# Classical rovibrational kinetic energy and the Eckart conditions

## 1. Premises and conventions

I treat a molecule as $N\ge 2$ classical, non-relativistic point masses $m_i>0$ with total mass $M=\sum_i m_i$. The electrons carry no kinetic energy of their own in this model. The positions $\mathbf X_i(t)$ are smooth functions of time in an inertial laboratory frame, and the kinetic energy $T$ is given by

$$2T=\sum_i m_i\,|\dot{\mathbf X}_i|^2 . \tag{1}$$

I introduce a body frame with origin $\mathbf R(t)$ and right-handed orthonormal axes. The laboratory components of these axes are the columns of a rotation matrix $S(t)$, so that $S^{\mathsf T}S=\mathbb 1$ and $\det S=1$. Then

$$\mathbf X_i=\mathbf R+S\,\mathbf r_i . \tag{2}$$

Here $\mathbf X_i$ and $\mathbf R$ are columns of laboratory components, while $\mathbf r_i$ is a column of body components. I write $\mathbf v_i=\dot{\mathbf r}_i$ for the time derivative of those body components. The unit columns are $\mathbf e_x,\mathbf e_y,\mathbf e_z$.

The left side of (2) contains $3N$ numbers. The right side contains $3N+6$: three in $\mathbf R$, three angles in $S$, and $3N$ in the $\mathbf r_i$. I therefore have six conditions at my disposal. I spend three of them by putting $\mathbf R$ at the centre of mass, $M\mathbf R=\sum_i m_i\mathbf X_i$. Multiplying (2) by $m_i$ and summing gives $S\sum_i m_i\mathbf r_i=\mathbf 0$. Since $S$ is invertible and the relation holds at every time,

$$\sum_i m_i\mathbf r_i=\mathbf 0,\qquad \sum_i m_i\mathbf v_i=\mathbf 0 . \tag{3}$$

The orientation of the axes stays open until Section 3.

## 2. Kinetic energy in arbitrary rotating axes

Differentiating $S^{\mathsf T}S=\mathbb 1$ gives $\dot S^{\mathsf T}S+S^{\mathsf T}\dot S=0$, so $S^{\mathsf T}\dot S$ is antisymmetric. A real antisymmetric $3\times3$ matrix acts as a cross product with a vector. I define the angular velocity $\boldsymbol\omega$, in body components, by

$$S^{\mathsf T}\dot S\,\mathbf u=\boldsymbol\omega\times\mathbf u\quad\text{for every }\mathbf u . \tag{4}$$

With this sign, axes that turn counterclockwise about $z$ have $\omega_z>0$. Differentiating (2) and using $\dot S=S\,(S^{\mathsf T}\dot S)$, I get

$$\dot{\mathbf X}_i=\dot{\mathbf R}+S\,(\boldsymbol\omega\times\mathbf r_i+\mathbf v_i). \tag{5}$$

I insert (5) into (1). A rotation preserves lengths, so $S$ drops out of the square of the second term:

$$2T=M|\dot{\mathbf R}|^2+2\,\dot{\mathbf R}\cdot S\Big(\boldsymbol\omega\times\sum_i m_i\mathbf r_i+\sum_i m_i\mathbf v_i\Big)+\sum_i m_i\,|\boldsymbol\omega\times\mathbf r_i+\mathbf v_i|^2 .$$

Both sums in the middle term vanish by (3), which separates the translation from all other motion. To expand the last term I use Lagrange's identity and the cyclic property of the triple product:

$$|\boldsymbol\omega\times\mathbf r_i|^2=|\boldsymbol\omega|^2|\mathbf r_i|^2-(\boldsymbol\omega\cdot\mathbf r_i)^2,\qquad(\boldsymbol\omega\times\mathbf r_i)\cdot\mathbf v_i=\boldsymbol\omega\cdot(\mathbf r_i\times\mathbf v_i).$$

The result is

$$2T=M|\dot{\mathbf R}|^2+\boldsymbol\omega\cdot\mathsf I\,\boldsymbol\omega+\sum_i m_i|\mathbf v_i|^2+2\,\boldsymbol\omega\cdot\boldsymbol\ell , \tag{6}$$

where

$$\mathsf I=\sum_i m_i\big(|\mathbf r_i|^2\,\mathbb 1-\mathbf r_i\mathbf r_i^{\mathsf T}\big),\qquad \boldsymbol\ell=\sum_i m_i\,\mathbf r_i\times\mathbf v_i . \tag{7}$$

I call the four terms of (6) the translational, rotational, vibrational and Coriolis terms. The tensor $\mathsf I$ is the inertia tensor of the instantaneous geometry, and $\boldsymbol\ell$ is the angular momentum of the motion relative to the body axes. No restriction on the size of the internal motion has entered.

By (5), the total angular momentum about the centre of mass has the body components

$$\mathbf J=\sum_i m_i\,\mathbf r_i\times(\boldsymbol\omega\times\mathbf r_i+\mathbf v_i)=\mathsf I\,\boldsymbol\omega+\boldsymbol\ell , \tag{8}$$

where I used $\mathbf r\times(\boldsymbol\omega\times\mathbf r)=|\mathbf r|^2\boldsymbol\omega-\mathbf r\,(\mathbf r\cdot\boldsymbol\omega)$.

Now let me describe the same motion with other axes, $\tilde S=SU$, where $U(t)$ is a rotation. Then $\tilde{\mathbf r}_i=U^{\mathsf T}\mathbf r_i$ and $\tilde S^{\mathsf T}\dot{\tilde S}=U^{\mathsf T}(S^{\mathsf T}\dot S)U+U^{\mathsf T}\dot U$, so that

$$\tilde{\boldsymbol\omega}=U^{\mathsf T}\boldsymbol\omega+\boldsymbol\omega_U , \tag{9}$$

with $\boldsymbol\omega_U$ defined from $U$ as in (4). The total $T$ is unchanged, because (1) does not refer to the body axes. Its division among the last three terms of (6) does change, and I use this freedom to reduce the Coriolis term.

## 3. The Eckart conditions

I choose a reference geometry: constant body-frame vectors $\mathbf a_i$, not all equal, with their centre of mass at the origin, $\sum_i m_i\mathbf a_i=\mathbf 0$. I define the displacements $\mathbf d_i$ by

$$\mathbf r_i=\mathbf a_i+\mathbf d_i,\qquad \mathbf v_i=\dot{\mathbf d}_i .$$

Equation (3) then becomes the translational Eckart condition,

$$\sum_i m_i\mathbf d_i=\mathbf 0 . \tag{10}$$

The relative angular momentum splits into two sums:

$$\boldsymbol\ell=\sum_i m_i\,\mathbf a_i\times\dot{\mathbf d}_i+\sum_i m_i\,\mathbf d_i\times\dot{\mathbf d}_i . \tag{11}$$

The first sum has no factor $\mathbf d_i$, so it can be nonzero as the molecule passes through the reference geometry. Because the $\mathbf a_i$ are constant, it is the time derivative of a function of the positions. I can therefore remove it by a condition on the positions, the rotational Eckart condition:

$$\mathbf G\equiv\sum_i m_i\,\mathbf a_i\times\mathbf d_i=\mathbf 0 . \tag{12}$$

If (12) holds at all times, then $\dot{\mathbf G}=\sum_i m_i\,\mathbf a_i\times\dot{\mathbf d}_i=\mathbf 0$, and the Coriolis term reduces to

$$2\,\boldsymbol\omega\cdot\boldsymbol\ell=2\,\boldsymbol\omega\cdot\sum_i m_i\,\mathbf d_i\times\dot{\mathbf d}_i . \tag{13}$$

This vanishes at the reference geometry, where all $\mathbf d_i=\mathbf 0$, whatever the values of $\boldsymbol\omega$ and the $\dot{\mathbf d}_i$.

The converse holds to first order. Suppose some rule for the axes gives the $\mathbf r_i$ as smooth functions of shape coordinates $\xi_k$, with $\mathbf r_i=\mathbf a_i$ when all $\xi_k=0$. At that point

$$\boldsymbol\ell=\sum_k\dot\xi_k\sum_i m_i\,\mathbf a_i\times\frac{\partial\mathbf r_i}{\partial\xi_k}=\sum_k\dot\xi_k\,\frac{\partial\mathbf G}{\partial\xi_k}.$$

For this to vanish for all velocities $\dot\xi_k$, each derivative $\partial\mathbf G/\partial\xi_k$ must be zero there. Any such rule that removes the Coriolis term at the reference geometry therefore satisfies (12) to first order in the displacements.

## 4. Counting the free displacements

Equations (10) and (12) are six homogeneous linear equations for the $3N$ components of the displacements, and I need their rank. I collect the mass-weighted displacements $\sqrt{m_i}\,\mathbf d_i$ into one $3N$-vector $D$. For $\alpha=x,y,z$ I define two more $3N$-vectors by their blocks:

$$(t_\alpha)_i=\sqrt{m_i}\;\mathbf e_\alpha,\qquad(\rho_\alpha)_i=\sqrt{m_i}\;\mathbf e_\alpha\times\mathbf a_i .$$

They describe a rigid translation and an infinitesimal rigid rotation of the reference geometry. Their scalar products with $D$ are

$$t_\alpha\cdot D=\mathbf e_\alpha\cdot\sum_i m_i\mathbf d_i,\qquad\rho_\alpha\cdot D=\mathbf e_\alpha\cdot\mathbf G .$$

The Eckart conditions thus state that $D$ is orthogonal to these six vectors. The number of independent conditions is the rank of their Gram matrix, whose entries are

$$\begin{aligned}t_\alpha\cdot t_\beta&=M\,\delta_{\alpha\beta},\\ t_\alpha\cdot\rho_\beta&=\mathbf e_\alpha\cdot\Big(\mathbf e_\beta\times\sum_i m_i\mathbf a_i\Big)=0,\\ \rho_\alpha\cdot\rho_\beta&=\sum_i m_i\big(|\mathbf a_i|^2\delta_{\alpha\beta}-a_{i\alpha}a_{i\beta}\big)=I^0_{\alpha\beta}.\end{aligned} \tag{14}$$

Here $\mathsf I^0$ is the inertia tensor of the reference geometry. The Gram matrix is block diagonal, and its rank is $3+\operatorname{rank}\mathsf I^0$. For a unit vector $\mathbf n$,

$$\mathbf n\cdot\mathsf I^0\mathbf n=\sum_i m_i\,|\mathbf n\times\mathbf a_i|^2 ,$$

which is zero if every $\mathbf a_i$ lies along $\mathbf n$ and positive otherwise. This leaves two cases.

- **Nonlinear reference geometry.** No such direction exists, so $\mathsf I^0$ is positive definite. The six conditions are independent, and $3N-6$ displacements are free.
- **Linear reference geometry.** With $\mathbf a_i=z_i\mathbf e_z$, the tensor $\mathsf I^0$ is diagonal, with entries $\sum_i m_iz_i^2$, $\sum_i m_iz_i^2$ and $0$. Its rank is two, and the $z$ component of (12) is an identity. Five conditions are independent, and $3N-5$ displacements are free.

## 5. Existence of the axes

I still have to show that (12) can be met by choosing $S$, without restricting the motion. For given laboratory positions, $\mathbf r_i=S^{\mathsf T}(\mathbf X_i-\mathbf R)$ is a function of $S$. So is the mass-weighted squared distance from the reference geometry,

$$\Phi(S)=\sum_i m_i\,|\mathbf r_i-\mathbf a_i|^2 .$$

Turning the axes through a small rotation vector $\boldsymbol\epsilon$ changes the body components by $\delta\mathbf r_i=-\boldsymbol\epsilon\times\mathbf r_i$. This change is perpendicular to $\mathbf r_i$. Also $\mathbf G=\sum_i m_i\,\mathbf a_i\times\mathbf r_i$, because $\mathbf a_i\times\mathbf a_i=\mathbf 0$. Hence

$$\delta\Phi=2\sum_i m_i\,\mathbf a_i\cdot(\boldsymbol\epsilon\times\mathbf r_i)=-2\,\boldsymbol\epsilon\cdot\mathbf G . \tag{15}$$

The orientations that satisfy (12) are therefore the stationary points of $\Phi$. The rotation group is compact and $\Phi$ is smooth, so $\Phi$ has a minimum, and at least one such orientation exists for every configuration.

To define $\boldsymbol\omega$ I also need $S$ to vary smoothly with the configuration. The same small rotation changes $\mathbf G$ by

$$\delta\mathbf G=-\sum_i m_i\,\mathbf a_i\times(\boldsymbol\epsilon\times\mathbf r_i)=-\mathsf K\boldsymbol\epsilon,\qquad\mathsf K=\sum_i m_i\big[(\mathbf a_i\cdot\mathbf r_i)\,\mathbb 1-\mathbf r_i\mathbf a_i^{\mathsf T}\big]. \tag{16}$$

At the reference geometry $\mathsf K=\mathsf I^0$, which is invertible in the nonlinear case. By the implicit function theorem, (12) then determines $S$ locally uniquely and smoothly for shapes in a neighbourhood of the reference. The coordinates number $3+3+(3N-6)=3N$.

In the linear case $\mathsf I^0$ is invertible on the $xy$ plane, and the same theorem determines the two angles that orient the $z$ axis. A rotation about $z$ leaves the $\mathbf a_i$ unchanged and merely rotates $\mathbf G$, so it preserves $\mathbf G=\mathbf 0$. I fix this third angle as any smooth function of the other two, so that $\omega_z$ is not an independent velocity. The coordinates number $3+2+(3N-5)=3N$.

## 6. Result

For classical point masses, in the neighbourhood of the reference geometry where the axes of Section 5 are smooth, the conditions (10) and (12) give

$$\boxed{\,2T=M|\dot{\mathbf R}|^2+\boldsymbol\omega\cdot\mathsf I\,\boldsymbol\omega+\sum_i m_i|\dot{\mathbf d}_i|^2+2\,\boldsymbol\omega\cdot\sum_i m_i\,\mathbf d_i\times\dot{\mathbf d}_i\,} \tag{17}$$

with $3N-6$ free displacements for a nonlinear reference and $3N-5$ for a linear one. No term has been dropped on the way from (1).

To write (17) in independent variables, I choose a constant orthonormal basis of the space orthogonal to the $t_\alpha$ and $\rho_\alpha$. I denote the blocks of its $k$th vector by $\mathbf L_{ik}$ and set

$$\sqrt{m_i}\,\mathbf d_i=\sum_k\mathbf L_{ik}Q_k,\qquad\sum_i\mathbf L_{ik}\cdot\mathbf L_{in}=\delta_{kn}.$$

The Eckart conditions now hold for any values of the $Q_k$, and the vibrational term becomes $\sum_k\dot Q_k^2$. The constants $\boldsymbol\zeta_{kn}=\sum_i\mathbf L_{ik}\times\mathbf L_{in}$ are antisymmetric in $k$ and $n$, so

$$2T=M|\dot{\mathbf R}|^2+\boldsymbol\omega\cdot\mathsf I\,\boldsymbol\omega+\sum_k\dot Q_k^2+2\,\boldsymbol\omega\cdot\sum_{k<n}\boldsymbol\zeta_{kn}\big(Q_k\dot Q_n-Q_n\dot Q_k\big). \tag{18}$$

The remaining Coriolis term couples pairs of coordinates and vanishes for motion along a single $Q_k$. Rotation and vibration are also coupled through $\mathsf I$, which by (7) is a polynomial of second degree in the $Q_k$.

## 7. Illustration: the antisymmetric stretch of a model H₂O

### The model

I take two masses $m$, labelled 1 and 2, bonded to a central mass $m_{\mathrm O}$. The reference bond length is $b$ and the bond angle is $2\theta<\pi$. I abbreviate

$$s=\sin\theta,\qquad c=\cos\theta,\qquad M=m_{\mathrm O}+2m,\qquad m_*=m_{\mathrm O}+2ms^2 .$$

The reference bond directions are $\mathbf u_1=(s,c,0)$ and $\mathbf u_2=(-s,c,0)$. With the centre of mass at the origin,

$$\mathbf a_{\mathrm O}=-\frac{2mbc}{M}\,\mathbf e_y,\qquad\mathbf a_1=\mathbf a_{\mathrm O}+b\,\mathbf u_1,\qquad\mathbf a_2=\mathbf a_{\mathrm O}+b\,\mathbf u_2 .$$

Of the $3N-6=3$ internal coordinates I keep one: the bond lengths are $b+\xi$ and $b-\xi$, with $|\xi|<b$, and the bond angle is held at $2\theta$. The motion stays in the $xy$ plane and the centre of mass is at rest. Each bond is a harmonic spring with force constant $f$, so the potential energy is $V=f\xi^2$.

### Axes tied to the bisector

For a first set of axes, labelled B, I keep $y$ along the bisector of the bond angle. The bond directions are then constant, and (10) gives

$$\mathbf d^{\mathrm B}_{\mathrm O}=-\frac{2ms\,\xi}{M}\,\mathbf e_x,\qquad\mathbf d^{\mathrm B}_1=\mathbf d^{\mathrm B}_{\mathrm O}+\xi\,\mathbf u_1,\qquad\mathbf d^{\mathrm B}_2=\mathbf d^{\mathrm B}_{\mathrm O}-\xi\,\mathbf u_2 .$$

The common shift $\mathbf d^{\mathrm B}_{\mathrm O}$ drops out of sums linear in $m_i\mathbf a_i$. Using $\mathbf u_1-\mathbf u_2=2s\,\mathbf e_x$, I find

$$\sum_i m_i\,\mathbf a_i\times\mathbf d_i^{\mathrm B}=m\xi\,\mathbf a_{\mathrm O}\times(\mathbf u_1-\mathbf u_2)=\kappa\,\xi\,\mathbf e_z,\qquad\kappa=\frac{4m^2bsc}{M}, \tag{19}$$

and $\sum_i m_i\,\mathbf a_i\cdot\mathbf d_i^{\mathrm B}=m\xi\,\mathbf a_{\mathrm O}\cdot(\mathbf u_1-\mathbf u_2)=0$. Since $\kappa\ne0$, the bisector axes violate (12).

Any vectors with $\sum_i m_i\mathbf y_i=\mathbf 0$ obey $\sum_i m_i|\mathbf y_i|^2=\sum_i m_i|\mathbf y_i-\mathbf y_{\mathrm O}|^2-M|\mathbf y_{\mathrm O}|^2$. Applied to the $\mathbf a_i$ and to the $\mathbf d_i^{\mathrm B}/\xi$, this gives

$$I_0=\sum_i m_i|\mathbf a_i|^2=\frac{2mb^2m_*}{M},\qquad\mu_{\mathrm B}=\sum_i m_i\frac{|\mathbf d_i^{\mathrm B}|^2}{\xi^2}=\frac{2m\,(m_{\mathrm O}+2mc^2)}{M}.$$

The moment of inertia about $z$ is therefore $I=I_0+\mu_{\mathrm B}\xi^2$. Each $\mathbf d_i^{\mathrm B}$ is parallel to its own time derivative, so the second sum in (11) vanishes and $\boldsymbol\ell=\kappa\dot\xi\,\mathbf e_z$. With $\omega_{\mathrm B}$ the angular velocity of these axes about $z$, (6) reads

$$2T=I\,\omega_{\mathrm B}^2+\mu_{\mathrm B}\,\dot\xi^2+2\kappa\,\omega_{\mathrm B}\,\dot\xi . \tag{20}$$

Here the Coriolis term survives at $\xi=0$.

### Eckart axes

I turn the axes by an angle $\chi$ about $z$, so that $\mathbf r_i=\cos\chi\;\mathbf r_i^{\mathrm B}-\sin\chi\;\mathbf e_z\times\mathbf r_i^{\mathrm B}$. The sums above give $G_z=\kappa\xi\cos\chi-I_0\sin\chi$, while $G_x$ and $G_y$ vanish because all vectors lie in the plane. The solution of (12) with $\chi=0$ at $\xi=0$ is

$$\tan\chi=\frac{\kappa\,\xi}{I_0}=\frac{2msc}{m_*}\,\frac{\xi}{b}. \tag{21}$$

By (9) the Eckart axes have the angular velocity $\omega=\omega_{\mathrm B}+\chi'\dot\xi$, where $\chi'=d\chi/d\xi=\kappa I_0/(I_0^2+\kappa^2\xi^2)$. Substituting for $\omega_{\mathrm B}$ in (20) gives

$$2T=I\,\omega^2+\big(\mu_{\mathrm B}-2\kappa\chi'+I\chi'^2\big)\dot\xi^2+2\kappa_{\mathrm E}\,\omega\,\dot\xi,\qquad\kappa_{\mathrm E}=\kappa-I\chi' .$$

At $\xi=0$ the coefficient of $\dot\xi^2$ is

$$\mu=\mu_{\mathrm B}-\frac{\kappa^2}{I_0}=\frac{2m\,m_{\mathrm O}}{m_*}, \tag{22}$$

where I used $(m_{\mathrm O}+2mc^2)\,m_*-4m^2s^2c^2=m_{\mathrm O}M$. Putting $\kappa_{\mathrm E}$ over a common denominator gives

$$\kappa_{\mathrm E}=-\frac{\kappa\,I_0\,\mu\,\xi^2}{I_0^2+\kappa^2\xi^2}, \tag{23}$$

which vanishes at the reference geometry, as (13) requires. To first order in $\xi$ the Eckart displacements are $\mathbf d_i=\mathbf d_i^{\mathrm B}-(\kappa\xi/I_0)\,\mathbf e_z\times\mathbf a_i$, that is,

$$\mathbf d_1=\frac{m_{\mathrm O}}{m_*}\,\xi\,\mathbf u_1,\qquad\mathbf d_2=-\frac{m_{\mathrm O}}{m_*}\,\xi\,\mathbf u_2,\qquad\mathbf d_{\mathrm O}=-\frac{2ms}{m_*}\,\xi\,\mathbf e_x . \tag{24}$$

To this order the motion follows the single coordinate $Q=\sqrt\mu\,\xi$, so by (18) no term linear in $\xi$ can appear in (23).

### Wavenumber and infrared intensity

The potential does not depend on orientation, so the angular momentum is conserved, and I set it to zero. By (8) the bisector axes then rock with $\omega_{\mathrm B}=-\kappa\dot\xi/I$, which is of first order in the amplitude. The Eckart axes turn with $\omega=-\kappa_{\mathrm E}\dot\xi/I$, which is of third order.

Inserting $\omega_{\mathrm B}$ into (20) gives $2T=(\mu_{\mathrm B}-\kappa^2/I)\,\dot\xi^2$. In the limit of small amplitude the equation of motion is $\mu\ddot\xi=-2f\xi$, and the wavenumber is

$$\tilde\nu=\frac{1}{2\pi c_0}\sqrt{\frac{2f}{\mu}}, \tag{25}$$

with $c_0$ the speed of light. Discarding the Coriolis term in the Eckart axes leaves (25) unchanged. Discarding it in the bisector axes replaces $\mu$ by $\mu_{\mathrm B}$ and gives a different value, $\tilde\nu_{\mathrm B}$.

For the dipole moment I assume fixed charges $q\neq0$ on each hydrogen and $-2q$ on the oxygen, so that $\mathbf p=q\,(\mathbf r_1+\mathbf r_2-2\mathbf r_{\mathrm O})$. The bisector displacements and (24) give, at $\xi=0$,

$$\frac{dp_x^{\mathrm B}}{d\xi}=2qs,\qquad\frac{dp_x}{d\xi}=2qs\,\frac{M}{m_*}.$$

The Eckart axes are at rest to first order, so the second derivative in this pair describes the dipole oscillation seen in the laboratory. It exceeds the first by $2qbc\,\kappa/I_0$, which is the permanent dipole $2qbc$ times $\chi'(0)$.

In the double-harmonic approximation (quadratic potential, dipole linear in $Q$) the band intensity $A$ is proportional to $|d\mathbf p/dQ|^2$. The bisector treatment without its Coriolis term uses $\sqrt{\mu_{\mathrm B}}\,\xi$ in place of $Q$ and gives an intensity $A_{\mathrm B}$. The charge cancels in the ratio:

$$\frac{A}{A_{\mathrm B}}=\Big(\frac{M}{m_*}\Big)^2\,\frac{\mu_{\mathrm B}}{\mu}. \tag{26}$$

### Numbers

I take the masses $m$ = 1.008 amu and $m_{\mathrm O}$ = 15.995 amu as given. The assumed model parameters are a bond length $b$ = 1.0 Å, a bond angle $2\theta$ = 105° and a force constant $f$ = 800 N/m, so the results belong to this model. I evaluate the geometry at $\xi$ = 0.1 Å.

The reference moment of inertia is $I_0$ = 1.93 amu Å². By (21) the Eckart axes are turned from the bisector axes by $\chi$ = 0.323°. By (24), to first order, each hydrogen is displaced by 0.0927 Å along its reference bond direction, one outward and one inward, and the oxygen by 0.00926 Å along $-x$.

Whereas the Coriolis coefficient of the bisector axes keeps the value $\kappa$ = 0.109 amu Å at every displacement, the coefficient $\kappa_{\mathrm E}$ of the Eckart axes vanishes at the reference geometry and grows in magnitude only as $\xi^2$ near it. The figure shows both, from (19) and (23), as functions of $\xi$ for the masses above, $b$ = 1.0 Å and $2\theta$ = 105°. The vertical line marks the displacement $\xi$ = 0.1 Å used in the table.

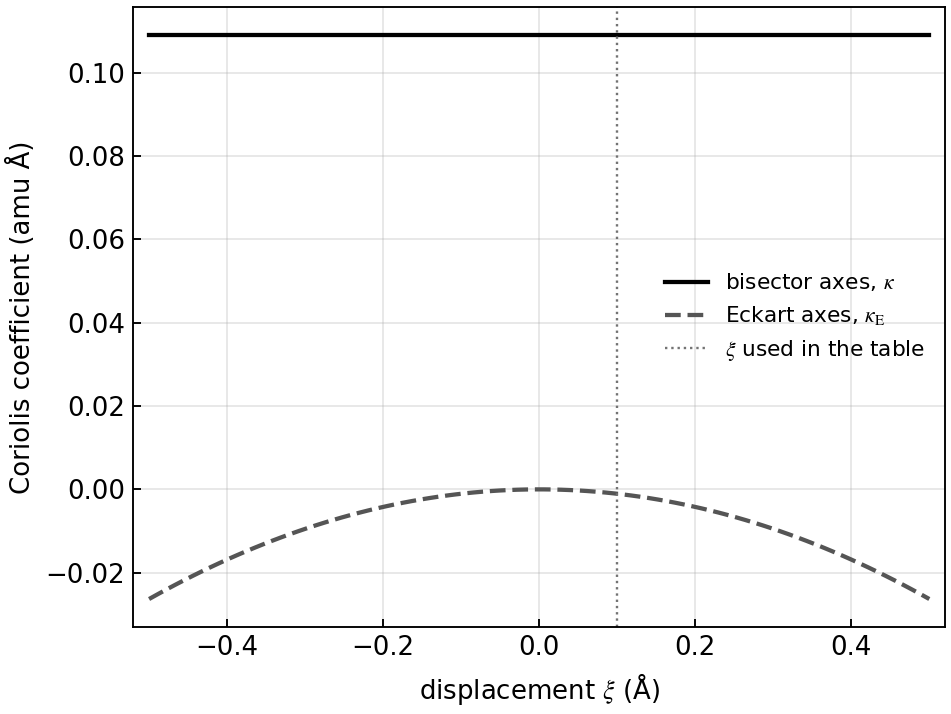

| Quantity | Bisector axes | Eckart axes |
|---|---|---|
| Coriolis coefficient at $\xi=0$ (amu Å) | 0.109 | 0 |
| Coriolis coefficient at $\xi$ = 0.1 Å (amu Å) | 0.109 | −0.00105 |
| Coefficient of $\dot\xi^2$ at $\xi=0$ (amu) | 1.874 | 1.868 |
| Harmonic wavenumber without the Coriolis term (cm⁻¹) | 3807 | 3813 |
| Dipole derivative $dp_x/d\xi$ in units of $q$ | 1.587 | 1.655 |

At this displacement the Eckart conditions reduce the magnitude of the Coriolis coefficient by a factor of 103. Discarding the Coriolis term in the Eckart axes preserves the model's harmonic wavenumber and intensity. Discarding it in the bisector axes puts the wavenumber too low by 6.3 cm⁻¹ and, by (26), makes the intensity too small by a factor of 1.092.